Canonical rates, CP-divisibility and the RHP measure

Problem

An open system of dimension d evolves by an invertible family of linear maps, ρ(t) = Λ_t(ρ(0)).

(a) Bring its time-local generator to a canonical form with traceless orthonormal operators L_k and real rates γ_k(t).
(b) Show that the rates are unique.
(c) Show that the evolution is CP-divisible if and only if no rate is negative at any time.
(d) Express the growth rate g(t) of the Choi trace norm, and with it the Rivas–Huelga–Plenio (RHP) measure, through the rates.
(e) Evaluate the rate and the measure for a model of an InGaAs quantum-dot exciton dephased by acoustic phonons.

Premises and conventions

P1. The Hilbert space has finite dimension d ≥ 2. Time runs over 0 ≤ t < t_f, where t_f may be infinite.

P2. Each Λ_t is a linear map on the d × d matrices that preserves the trace and Hermiticity, the latter meaning Λ_t(X†) = Λ_t(X)†. The initial map Λ_0 is the identity map, id.

P3. Λ_t is continuously differentiable in t.

P4. Λ_t is invertible at every t of the interval.

The results of parts (a) to (d) hold under P1 to P4. The unit matrix is written 𝟙, and a product of maps means their composition. Operators are called orthonormal when tr(L_k† L_l) = δ_kl. The trace norm ‖X‖₁ is the sum of the singular values of X; for Hermitian X it is the sum of the moduli of the eigenvalues.

A map Φ is completely positive (CP) if Φ ⊗ id preserves positivity for an ancilla of any dimension. The propagator from time s to time t ≥ s is

V(t,s) = Λ_t Λ_s⁻¹,

and the evolution is called CP-divisible if V(t,s) is CP for all t ≥ s in the interval.

Take an orthonormal basis |μ⟩ of the system and of a copy of it, and define

|Ω⟩ = (1/√d) Σ_μ |μ⟩⊗|μ⟩,  P = |Ω⟩⟨Ω|,  Q = 𝟙⊗𝟙 − P.

The Choi matrix of a linear map Φ is taken with this normalised state:

C[Φ] = (Φ ⊗ id)(P) = (1/d) Σ_μν Φ(|μ⟩⟨ν|) ⊗ |μ⟩⟨ν|.  (1)

It lists the images of a basis of matrices, so Φ ↦ C[Φ] is a linear bijection between maps and d² × d² matrices. Equation (1) also shows that C[id] = P, that tr C[Φ] = tr Φ(𝟙)/d, and that C[Φ] is Hermitian if Φ preserves Hermiticity. We use Choi's theorem: in finite dimension Φ is CP if and only if C[Φ] is positive semidefinite.

To each operator X assign the vector |X⟩⟩ = √d (X ⊗ 𝟙)|Ω⟩ = Σ_μν X_μν |μ⟩⊗|ν⟩. From its components,

⟨⟨X|Y⟩⟩ = tr(X†Y),  ⟨Ω|X⟩⟩ = (tr X)/√d,  |𝟙⟩⟩ = √d |Ω⟩.  (2)

Inserting the map ρ ↦ XρY† in (1) gives

C[ρ ↦ XρY†] = (1/d) |X⟩⟩⟨⟨Y|.  (3)

Solution (a): the canonical form

Step 1. The generator. By P3 and P4 the map

K_t = (dΛ_t/dt) Λ_t⁻¹

exists and is continuous in t, and dρ/dt = K_t(ρ). The inverse Λ_t⁻¹ preserves trace and Hermiticity: if Y = Λ_t(X), then tr X = tr Y and Y† = Λ_t(X†). Differentiating the conditions of P2 shows that dΛ_t/dt preserves Hermiticity and has traceless images. Hence

K_t(X†) = K_t(X)†,  tr K_t(X) = 0  for all X.  (4)

The Choi matrix of the generator, C_t = C[K_t], is therefore Hermitian and traceless.

Step 2. Expansion in an operator basis. Choose Hermitian orthonormal operators G_0, G_1, …, G_(d²−1) with G_0 = 𝟙/√d. Orthogonality to G_0 makes the others traceless. By (2) the vectors |G_i⟩⟩ are an orthonormal basis of the doubled space, so

C_t = (1/d) Σ_ij c_ij |G_i⟩⟩⟨⟨G_j|,  c_ij = d ⟨⟨G_i|C_t|G_j⟩⟩.

The matrix c is Hermitian because C_t is. By (3) and the bijection between maps and Choi matrices,

K_t(ρ) = Σ_ij c_ij G_i ρ G_j.

Step 3. Separation of the terms that contain G_0. Let m and n run from 1 to d² − 1, and define

A = (c_00/(2d)) 𝟙 + (1/√d) Σ_m c_m0 G_m,
J_t(ρ) = Σ_mn c_mn G_m ρ G_n.

Since c_00 is real and c_0m = c_m0*, the terms with an index 0 add up to Aρ + ρA†. Thus

K_t(ρ) = Aρ + ρA† + J_t(ρ).  (5)

Both A and J_t are linear in the c_ij and hence continuous in t.

Step 4. The trace condition. Take the trace of (5) and use its cyclic property. By (4),

tr[(A + A† + Σ_mn c_mn G_n G_m) ρ] = 0

for every ρ, so that A + A† = −Σ_mn c_mn G_n G_m. This fixes the Hermitian part of A. Its anti-Hermitian part defines

H = (iħ/2)(A − A†).

The operator H is Hermitian, and it is traceless because tr A = c_00/2 is real. Together,

A = −(i/ħ)H − ½ Σ_mn c_mn G_n G_m.  (6)

Step 5. Diagonalisation. The block c_mn is Hermitian. By the spectral theorem c_mn = Σ_k U_mk γ_k U_nk*, with U unitary and d² − 1 real eigenvalues γ_k, zeros included. Put

L_k = Σ_m U_mk G_m.

These operators are traceless, and tr(L_k† L_l) = Σ_m U_mk* U_ml = δ_kl. Substitution gives

J_t(ρ) = Σ_k γ_k L_k ρ L_k†,  Σ_mn c_mn G_n G_m = Σ_k γ_k L_k† L_k.

Inserting these and (6) in (5) yields the canonical form

K_t(ρ) = −(i/ħ)[H, ρ] + Σ_k γ_k (L_k ρ L_k† − ½ L_k† L_k ρ − ½ ρ L_k† L_k),  (7)

in which H, the γ_k and the L_k may all depend on t.

Solution (b): uniqueness

Step 6. Suppose that K_t has been written in the form (7) by any route, with H Hermitian and traceless and with d² − 1 traceless orthonormal operators L_k. Collect the terms that multiply ρ from one side into Aρ + ρA†, where A = −(i/ħ)H − ½ Σ_k γ_k L_k† L_k. Then (2) and (3) give

C_t = (1/√d)(|A⟩⟩⟨Ω| + |Ω⟩⟨⟨A|) + (1/d) Σ_k γ_k |L_k⟩⟩⟨⟨L_k|.

Multiply by Q on both sides. The first two terms vanish because Q|Ω⟩ = 0. The last is unchanged, because tr L_k = 0 means ⟨Ω|L_k⟩⟩ = 0. Therefore

Q C_t Q = (1/d) Σ_k γ_k |L_k⟩⟩⟨⟨L_k|.  (8)

The d² − 1 vectors |L_k⟩⟩ are orthonormal and lie in the range of Q, which has dimension d² − 1. Equation (8) is thus a spectral decomposition: the rates are the eigenvalues of d·Q C_t Q on the range of Q. This matrix is built from K_t with no reference to the G_i or the L_k, so the rates are unique up to their order. The L_k, being its eigenvectors, are fixed up to phases and unitary mixing among operators of equal rate.

The Hamiltonian is unique as well. The right side of (8) is the Choi matrix of J_t, so J_t is fixed. The identity tr J_t(ρ) = tr(Σ_k γ_k L_k† L_k ρ) then fixes Σ_k γ_k L_k† L_k, and (7) fixes [H, ρ] for every ρ. Two admissible Hamiltonians differ by an operator that commutes with all matrices, hence by a multiple of 𝟙, and this multiple is zero because both are traceless.

By Weyl's inequality the ordered eigenvalues of a continuous Hermitian matrix are continuous. The rates, labelled in ascending order, are therefore continuous functions of t.

Solution (c): CP-divisibility

Step 7. The propagator over a short interval. From its definition the propagator obeys

∂V(t,s)/∂t = K_t V(t,s),  V(s,s) = id.  (9)

Hence V(t+ε,t) = id + εK_t + o(ε), where o(ε)/ε tends to zero as ε → 0⁺. By linearity of (1),

C[V(t+ε,t)] = P + εC_t + o(ε).  (10)

Step 8. Necessity. Let the evolution be CP-divisible. Then the matrix (10) is positive semidefinite for every ε > 0. Take its expectation value in |L_k⟩⟩, with L_k evaluated at time t. The projector P contributes nothing, and (8) gives

0 ≤ ⟨⟨L_k| C[V(t+ε,t)] |L_k⟩⟩ = εγ_k(t)/d + o(ε).

Dividing by ε and letting ε → 0⁺ leaves γ_k(t) ≥ 0, for each k and each t.

Step 9. Sufficiency. Let all rates be non-negative at all times. By (8) the Choi matrix of J_t is positive semidefinite, so J_t is CP. Define the matrix M(t,s) by ∂M/∂t = A(t)M with M(s,s) = 𝟙, and put

W(t,s)(ρ) = M(t,s) ρ M(t,s)†.

This map is CP by (3), and it solves the equation of motion generated by the part Aρ + ρA† of (5). Consider the integral equation

V(t,s) = W(t,s) + ∫_s^t W(t,u) J_u V(u,s) du.  (11)

Differentiation with respect to t turns it into (9), and the initial values agree. Since the linear equation (9) has a unique solution, a solution of (11) is the propagator. Iteration of (11) gives the series V = Σ_n V_n, with

V_0(t,s) = W(t,s),  V_(n+1)(t,s) = ∫_s^t W(t,u) J_u V_n(u,s) du.

On the closed interval from s to t, continuity bounds the operator norms of W and J by constants w and j. By induction the norm of V_n is at most w[wj(t−s)]ⁿ/n!, so the series converges uniformly and solves (11).

Compositions of CP maps are CP by the definition. Sums, integrals and limits of CP maps are CP by Choi's theorem, because the positive semidefinite matrices form a closed convex cone. Every V_n is therefore CP, and so is V(t,s). With Step 8,

the evolution is CP-divisible ⇔ γ_k(t) ≥ 0 for all k and all t.  (12)

Solution (d): the growth rate of the Choi trace norm

Step 10. Definition. The propagator preserves trace and Hermiticity, so its Choi matrix is Hermitian with eigenvalues that sum to 1. Its trace norm is then at least 1, and equals 1 if and only if no eigenvalue is negative, that is, if and only if the propagator is CP. The growth rate is defined by

g(t) = lim_(ε→0⁺) (‖C[V(t+ε,t)]‖₁ − 1)/ε.  (13)

Step 11. Removal of the off-diagonal blocks. Split C_t into the four blocks PC_tP, QC_tQ, QC_tP and PC_tQ. The operator

Z = Q C_t P − P C_t Q

is anti-Hermitian, so exp(εZ) is unitary. From P² = P and PQ = QP = 0 it follows that

[Z, P] = Q C_t P + P C_t Q.

Transforming (10) and expanding to first order in ε gives

exp(−εZ) C[V(t+ε,t)] exp(εZ) = P + ε(C_t − [Z, P]) + o(ε)
= P + εP C_t P + εQ C_t Q + o(ε).  (14)

A unitary transformation leaves the trace norm unchanged. By the triangle inequality, dropping the remainder changes the trace norm by no more than the trace norm of the remainder, which is o(ε). It is therefore enough to find the eigenvalues of the block-diagonal matrix in (14), and this argument holds whether or not rates coincide.

Step 12. The eigenvalues. By (8), the block on the range of Q has the eigenvalues εγ_k/d. The block on the range of P is the single number 1 + ε⟨Ω|C_t|Ω⟩. Because tr C_t = 0,

⟨Ω|C_t|Ω⟩ = −tr(Q C_t Q) = −(1/d) Σ_k γ_k.

The eigenvalue 1 − (ε/d) Σ_k γ_k is positive for small enough ε. Adding the moduli of all eigenvalues,

‖C[V(t+ε,t)]‖₁ = 1 + (ε/d) Σ_k (|γ_k| − γ_k) + o(ε).

The difference |γ| − γ is 0 for γ ≥ 0 and −2γ for γ < 0. The limit (13) thus exists and equals

g(t) = (2/d) Σ_k max(0, −γ_k(t)).  (15)

The Hamiltonian does not appear in (15), and a positive rate does not offset a negative one.

Step 13. The measure. We take the RHP measure to be the time integral of g, with no further normalisation:

N = ∫_0^(t_f) g(t) dt = (2/d) Σ_k ∫_0^(t_f) max(0, −γ_k(t)) dt.  (16)

The function g is non-negative, and it is continuous because the rates are. Hence N = 0 if and only if g vanishes at all times, which by (15) and (12) is the case if and only if the evolution is CP-divisible.

Solution (e): a phonon-dephased exciton

Step 14. The model. The InGaAs dot is represented by two levels, the empty dot |0⟩ and the exciton |x⟩ of energy E_x. They couple to one branch of longitudinal acoustic phonons, with frequencies ω_q = vq, in a volume V_c of mass density ρ_m:

H_tot = E_x |x⟩⟨x| + Σ_q ħω_q b_q† b_q + |x⟩⟨x| Σ_q ħλ_q (b_q + b_q†).

Electron and hole are given the same probability density, proportional to exp(−r²/a²), whose normalised Fourier transform is exp(−q²a²/4). With D the deformation potential of the electron–hole pair, the coupling of the model is

ħλ_q = D √(ħq/(2ρ_m v V_c)) exp(−q²a²/4).

The quantities D, ρ_m, v and a are assumed parameters. At t = 0 the dot is uncorrelated with the phonons, which are in their vacuum state |vac⟩ (zero temperature). We take t_f = ∞.

Step 15. The reduced map. H_tot commutes with |x⟩⟨x|, so the populations are constant. With the dot in |0⟩ the phonons stay in the vacuum. With the dot in |x⟩, insert the state exp(f_q + β_q b_q†)|vac⟩ in the Schrödinger equation of each mode. Comparing the terms with and without b_q† gives

i dβ_q/dt = ω_q β_q + λ_q,  i df_q/dt = λ_q β_q.

The solutions that vanish at t = 0 are

β_q = (λ_q/ω_q)(exp(−iω_q t) − 1),
f_q = (λ_q/ω_q)² (exp(−iω_q t) − 1 + iω_q t).

The overlap of this state with the vacuum is exp(f_q). Tracing out the phonons therefore multiplies the coherence ρ_x0 = ⟨x|ρ|0⟩ by the factor

κ(t) = exp(−Γ(t) − iφ(t)),

where

Γ(t) = Σ_q (λ_q/ω_q)² (1 − cos ω_q t),
φ(t) = E_x t/ħ − Σ_q (λ_q/ω_q)² (ω_q t − sin ω_q t).

For a large volume replace Σ_q by (V_c/(2π²)) ∫ q² dq. The Gaussian factor makes both integrals finite and continuously differentiable in t. Thus κ has no zero, the map is invertible, and P1 to P4 hold with d = 2.

Step 16. The canonical rate. The coherence obeys dρ_x0/dt = −(dΓ/dt + i dφ/dt) ρ_x0. Let σ_z = |x⟩⟨x| − |0⟩⟨0|. The operator L = σ_z/√2 is traceless and normalised, and its term in (7) is (γ/2)(σ_z ρ σ_z − ρ). This term leaves the populations unchanged and contributes −γρ_x0 to dρ_x0/dt. The generator therefore has the form (7) with

H = (ħ/2)(dφ/dt) σ_z,  γ(t) = dΓ/dt,

and with the other two rates equal to zero. By part (b) these are the canonical rates, and (15) gives

g(t) = max(0, −dΓ/dt).  (17)

The definition (13) leads to the same result directly. The propagator V(t,s) multiplies the coherence by η = κ(t)/κ(s), so by (1) its Choi matrix has the eigenvalues (1 + |η|)/2, (1 − |η|)/2, 0 and 0. Its trace norm is max(1, |η|). For the interval from t to t + ε one has |η| = 1 − εγ(t) + o(ε), which reproduces (17).

Step 17. Closed form. Introduce

t_c = √2 a/v,  y = t/t_c,  S = D²/(4π²ħρ_m v³a²).

The substitution z = qa/√2, followed by an integration by parts, gives

Γ = 2S ∫_0^∞ z exp(−z²)(1 − cos 2zy) dz = 2S y F(y),  (18)

with F(y) = ∫_0^∞ exp(−z²) sin(2zy) dz. Differentiating under the integral and integrating by parts once more yields F′ = 1 − 2yF with F(0) = 0. The solution is Dawson's integral,

F(y) = exp(−y²) ∫_0^y exp(z²) dz.

By l'Hôpital's rule yF(y) → ½ as y → ∞, so Γ tends to S. The derivative of (18) is

γ(t) = (2S/t_c) h(y),  h(y) = y + (1 − 2y²) F(y).  (19)

Step 18. The sign of the rate. For 0 < y ≤ 1/√2 the first term of h is positive and the second is non-negative, so h > 0. For y > 1/√2 write h = (2y² − 1) exp(−y²) u(y), where

u(y) = y exp(y²)/(2y² − 1) − ∫_0^y exp(z²) dz,
u′(y) = −2 exp(y²)/(2y² − 1)².

The function u starts from +∞ at y = 1/√2 and decreases strictly. It tends to −∞, because u′ does so as y → ∞. Hence h has a single positive zero y_0. The rate is positive for 0 < t < t_0 = y_0 t_c and negative for all t > t_0. By (12) the evolution is not CP-divisible for any S > 0.

Step 19. The measure. By (16) and (17), N = Γ(t_0) − Γ(∞). The condition h(y_0) = 0 means F(y_0) = y_0/(2y_0² − 1), so (18) gives

N = 2S y_0²/(2y_0² − 1) − S = S/(2y_0² − 1).  (20)

Solving h(y_0) = 0 numerically gives y_0 = 1.502, and hence N = 0.2847 S.

Step 20. Numbers. Take the assumed values D = 10 eV, ρ_m = 5500 kg/m³, v = 5000 m/s and a = 4 nm. The figures that follow belong to this model and are not measured properties of InGaAs. The two scales are

S = 0.0561,  t_c = 1.13 ps,

and the rate changes sign at t_0 = 1.70 ps. Equations (17) to (19) give:

t = 0.5 ps:  |κ| = 0.9809,  γ = 67.3 ns⁻¹,  g = 0
t = 1 ps:  |κ| = 0.9479,  γ = 57.5 ns⁻¹,  g = 0
t = 2 ps:  |κ| = 0.9321,  γ = −9.45 ns⁻¹,  g = 9.45 ns⁻¹
t = 3 ps:  |κ| = 0.9403,  γ = −5.15 ns⁻¹,  g = 5.15 ns⁻¹
t = 5 ps:  |κ| = 0.9440,  γ = −0.685 ns⁻¹,  g = 0.685 ns⁻¹

The modulus of the coherence factor falls from 1 to its minimum 0.9305 at t_0 and then rises towards exp(−S) = 0.9455. Since Γ ≥ 0, we have |κ| ≤ 1, and the eigenvalues of Step 16 with s = 0 show that every Λ_t is CP. The propagator V(t,t_0) has |η| > 1 for every t > t_0 and is not CP. As t → ∞ its Choi matrix has a lowest eigenvalue that tends to (1 − exp N)/2 = −0.00804 and a trace norm that tends to exp N = 1.0161. The RHP measure of the model exciton is, by (20),

N = 0.0160.

A large positive peak of the canonical rate γ(t) is followed, beyond t_0 = 1.70 ps, by a shallow negative tail that approaches zero from below. The growth rate g(t) vanishes up to t_0 and is the mirror image of this tail afterwards, and the area under it over all times is the measure N. The curves are (19) and (17) for the assumed parameters, with S = 0.0561 and t_c = 1.13 ps.

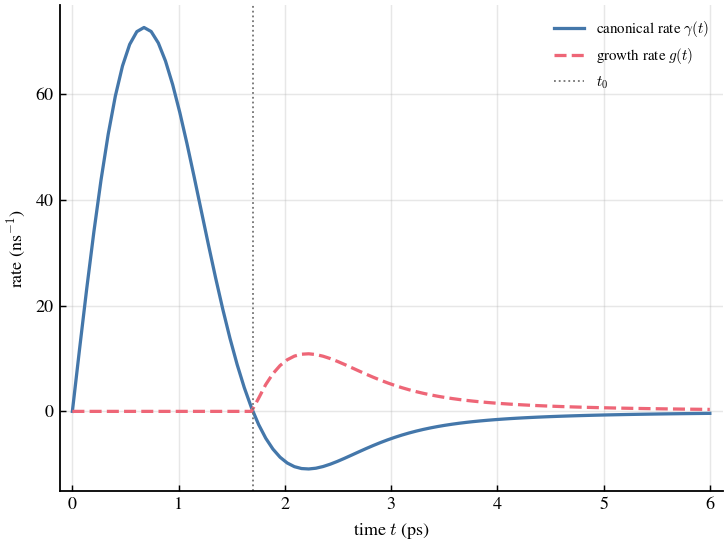

